Lecturer: Take a wall element at temperature T_w, with unit normal n pointing into the gas. Measure the molecular velocity c relative to the wall and put u = c·n, so that arriving molecules have u < 0 and departing ones u > 0. The Darrozes–Guiraud inequality says that the distribution function f at the wall obeys

D ≡ ∫ u f ln(f/M_w) dz ≤ 0.   (1)

Here z is the state of a molecule of mass m and energy E, M_w = A exp(−E/kT_w) is the wall Maxwellian, and k is Boltzmann's constant. For a structureless particle, z = c, dz = d³c and E = mc²/2.

Student: I want to use this for nitrogen in a vacuum chamber. What about rotation?

Lecturer: Model the molecule as a classical rotor with two rotational degrees of freedom, whose states are spread uniformly in the rotational energy ε ≥ 0. Then z = (c, ε), dz = d³c dε and E = mc²/2 + ε. The proofs read the same in both cases.

Let primes mark arriving states. The wall acts through a kernel R, independent of f, which may contain delta functions:

u f(z) = ∫ R(z′→z) |u′| f(z′) dz′ for u > 0.   (2)

We make three premises.

(a) The kernel is non-negative.
(b) The wall is impermeable and returns every molecule: ∫ R(z′→z) dz = 1, taken over departing states.
(c) The kernel preserves the wall Maxwellian: f = M_w satisfies (2).

Student: You haven't fixed A. Couldn't I change the sign of D by rescaling M_w?

Lecturer: Integrate (2) over departing states. By (b), the departing flux equals the arriving flux Γ, which we take finite and positive. Hence ∫ u f dz = 0, and a constant added to the logarithm leaves D unchanged. Choose A so that M_w also carries the flux Γ in each direction, and define

ρ = |u| f/Γ,  w = |u| M_w/Γ,  g = f/M_w = ρ/w.

Both ρ and w are probability densities on each half-space. Equation (2) and premise (c) become

ρ(z) = ∫ R(z′→z) ρ(z′) dz′,  w(z) = ∫ R(z′→z) w(z′) dz′.   (3)

Let H_in and H_out be the integrals of ρ ln g = w g ln g over arriving and departing states, with 0 ln 0 = 0, and take H_in finite. Then

D = Γ(H_out − H_in),   (4)

so we must show that H_out ≤ H_in.

First derivation: convexity

Lecturer: We apply Jensen's inequality to φ(g) = g ln g, which is strictly convex because its second derivative is 1/g > 0.

Student: Jensen needs weights that integrate to one. Premise (b) normalises R over the departing state, but (3) integrates over the arriving one.

Lecturer: So we turn the kernel round. Define

B(z′|z) = R(z′→z) w(z′)/w(z).

It is non-negative by (a), and the second equation of (3) gives ∫ B dz′ = 1. Dividing the first equation of (3) by w(z) gives

g(z) = ∫ B(z′|z) g(z′) dz′.

Each departing value of g is therefore an average of arriving values. A convex function lies above its tangent, so for g(z) > 0

φ(g(z′)) ≥ φ(g(z)) + [1 + ln g(z)] [g(z′) − g(z)].

Average this with B. The last term vanishes, leaving

φ(g(z)) ≤ ∫ B(z′|z) φ(g(z′)) dz′.   (5)

If g(z) = 0, then g(z′) vanishes wherever B has weight, and both sides of (5) are zero. Now multiply by w(z), integrate over departing states and use (b):

H_out ≤ ∫∫ R(z′→z) w(z′) φ(g(z′)) dz dz′ = ∫ w(z′) φ(g(z′)) dz′ = H_in.

With (4), this proves (1).

Student: A mirror loses no information. Shouldn't it give equality?

Lecturer: It does. The tangent touches φ at a single point, so equality holds precisely when, for almost every z, g is constant over the arriving states that feed z. For a mirror, one state feeds each z, and D = 0 for every f. For a fully diffuse wall, R = w(z), all arriving states feed each z, and equality requires the arriving f to be proportional to M_w.

Second derivation: the probability of a fluctuation

Student: All of that rests on convexity. Can you reach (1) without it?

Lecturer: Yes, by asking how often equilibrium imitates f. Draw a list of N independent wall encounters, each a pair (z′, z). Under the probability law P_f a pair has density ρ(z′)R(z′→z), and under P_M it has density w(z′)R(z′→z). Both are probability densities by (a) and (b). By (3), the departing state taken alone has density ρ(z) under P_f and w(z) under P_M. Define the sums over the list

L_in = Σᵢ ln g(z′ᵢ),  L_out = Σᵢ ln g(zᵢ).

In the ratio of the two densities of a whole list the kernel cancels, so

dP_f = exp(L_in) dP_M for lists of pairs.   (6)

In the same way,

dP_f = exp(L_out) dP_M for lists of departing states.   (7)

Student: Two different ratios for the same two laws?

Lecturer: They describe different records. In (7) the arriving states have been integrated out, so it applies to events specified by the departing states alone.

For this route assume that H_out is finite too. Since g ln g ≥ −1/e, the finiteness of H_in and H_out means that ln g has a finite mean absolute value under P_f on each side. The weak law of large numbers then says that L_in/N tends to H_in and L_out/N to H_out in P_f-probability. Fix δ > 0, and let X be the set of lists with

|L_in/N − H_in| < δ and |L_out/N − H_out| < δ.

Then P_f(X) → 1 as N → ∞.

Student: But the two sums are correlated. A molecule may remember how it arrived.

Lecturer: The probability that at least one condition fails is at most the sum of the two failure probabilities, whatever the correlation, and each tends to zero.

Now bound P_M(X) from both sides. On X we have L_in < N(H_in + δ), so (6) gives

P_M(X) ≥ P_f(X) exp[−N(H_in + δ)].   (8)

Next let Y be the set of lists with L_out > N(H_out − δ). It contains X and is specified by the departing states, so (7) gives

1 ≥ P_f(Y) ≥ exp[N(H_out − δ)] P_M(Y) ≥ exp[N(H_out − δ)] P_M(X).   (9)

Insert (8) into (9), take logarithms and divide by N:

H_out − H_in ≤ 2δ − (1/N) ln P_f(X).

Let N → ∞ and then δ → 0. We obtain H_out ≤ H_in, which is (1). The inequality arises because equilibrium imitates the departing stream at least as often as it imitates both streams together.

Entropy and heat

Student: I still see no heat in (1).

Lecturer: Define the entropy and energy fluxes into the gas, in the wall frame, and take them finite:

J_s = −k ∫ u f ln(f/f₀) dz,  q = ∫ u E f dz.

The constant f₀ makes the argument dimensionless and drops out because ∫ u f dz = 0. Since ln(M_w/f₀) is a constant minus E/kT_w, we have D = −J_s/k + q/(kT_w). Thus (1) becomes

σ ≡ J_s − q/T_w = −kD ≥ 0.   (10)

The entropy entering the gas is at least the heat supplied by the wall divided by T_w.

Student: Is q the heat flux of the gas, even with slip?

Lecturer: Write c = v + C, where the mean gas velocity v is tangential because the net particle flux vanishes. Expanding c² gives q = q_gas + v·Π·n, with the heat flux q_gas = ∫ u (mC²/2 + ε) f dz and the pressure tensor Π = ∫ m C C f dz. So q includes the work of the shear stress on the slip velocity, and equals q_gas when v = 0.

Nitrogen at a steel wall

Student: Show me the size of σ.

Lecturer: Give our rotor the mass of nitrogen, 28 amu. Let the arriving molecules form half of a Maxwellian at rest with pressure p₀ = 1 Pa and temperature T_g = 400 K. Represent a steel wall at 300 K by a model that re-emits a fraction a diffusely and reflects the rest like a mirror, with an assumed a = 0.8. The numbers below belong to this model. Both parts of the kernel satisfy (a) to (c), so their mixture does too. The flux is

Γ = p₀/√(2πmkT_g) = 2.49 × 10²² m⁻² s⁻¹.

Integrating |u| d³c over directions gives a weight proportional to E_t dE_t, where E_t = mc²/2. Integrating over the division of E between E_t and ε then gives a weight proportional to E² dE. With x = E/kT_w and θ = T_g/T_w, the density w becomes x² exp(−x)/2, with mean 3, and the arriving ρ becomes x² exp(−x/θ)/(2θ³), with mean 3θ. Therefore

g_in = θ⁻³ exp[x(1 − 1/θ)],  g_out = (1 − a) g_in + a,

H_in = 3(θ − 1 − ln θ) = 0.137,   (11)

H_out = ∫₀^∞ ½ x² exp(−x) g_out ln g_out dx = 0.00707.

The diffusely re-emitted fraction changes its mean energy from 3kT_g to 3kT_w, so

q = −3aΓk(T_g − T_w) = −82.5 W/m²,

σ = kΓ(H_in − H_out) = 0.0446 W/(m² K),

J_s = q/T_w + σ = −0.230 W/(m² K).

Student: That J_s is negative. The gas is losing entropy.

Lecturer: And the wall, a reservoir at T_w, gains the larger amount −q/T_w = 0.275 W/(m² K). The difference is σ, the entropy produced per unit area and time by the encounters.

Compare $J_s$ with $q/T_w$ as the gas temperature $T_g$ varies, with $p_0$ = 1 Pa, $T_w$ = 300 K and $a$ = 0.8 held fixed. In the plot both are positive for a gas colder than the wall and negative for a hotter one, but $J_s$ never falls below $q/T_w$, as (10) demands. The two curves touch only at $T_g = T_w$, where the arriving molecules already follow the wall Maxwellian and the gap σ vanishes.

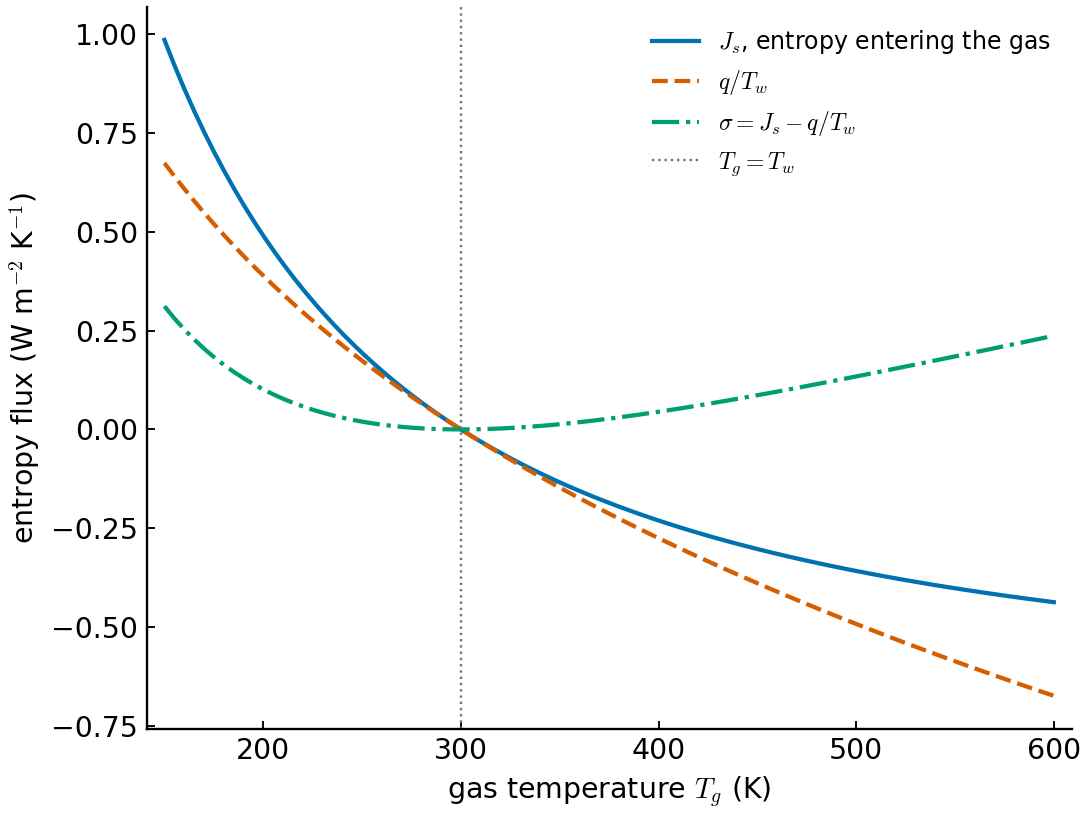

What each route assumes

Student: Do the two proofs really rest on different things?

Lecturer: They share the linear law (2), premises (a) to (c), and finite Γ and H_in.

The first uses (a) and (c) to make B a probability density, and (b) to remove the kernel at the end. Its other ingredient is convexity, so it works for any convex φ whose integrals exist. It yields the finiteness of H_out and the condition for equality.

The second uses (a) and (b) to build the two probability laws, and (c) to identify w as the departing density under P_M. It assumes a finite H_out beforehand, and it needs the law of large numbers and the fact that a logarithm turns products into sums. The independence of the N encounters belongs to the list we constructed and places no condition on the gas.

Neither route uses reciprocity of the kernel, closeness to equilibrium or a value of the Knudsen number.

Student: Then could I drop (b) or (c) as well?

Lecturer: Without (b), the net particle flux can differ from zero, and rescaling A then gives D either sign. Without (c), take a wall that receives M_w and re-emits everything diffusely at a temperature θT_w with θ ≠ 1. Then H_in = 0, while the integral in (11) gives H_out = 3(θ − 1 − ln θ) > 0, so D is positive and (1) fails.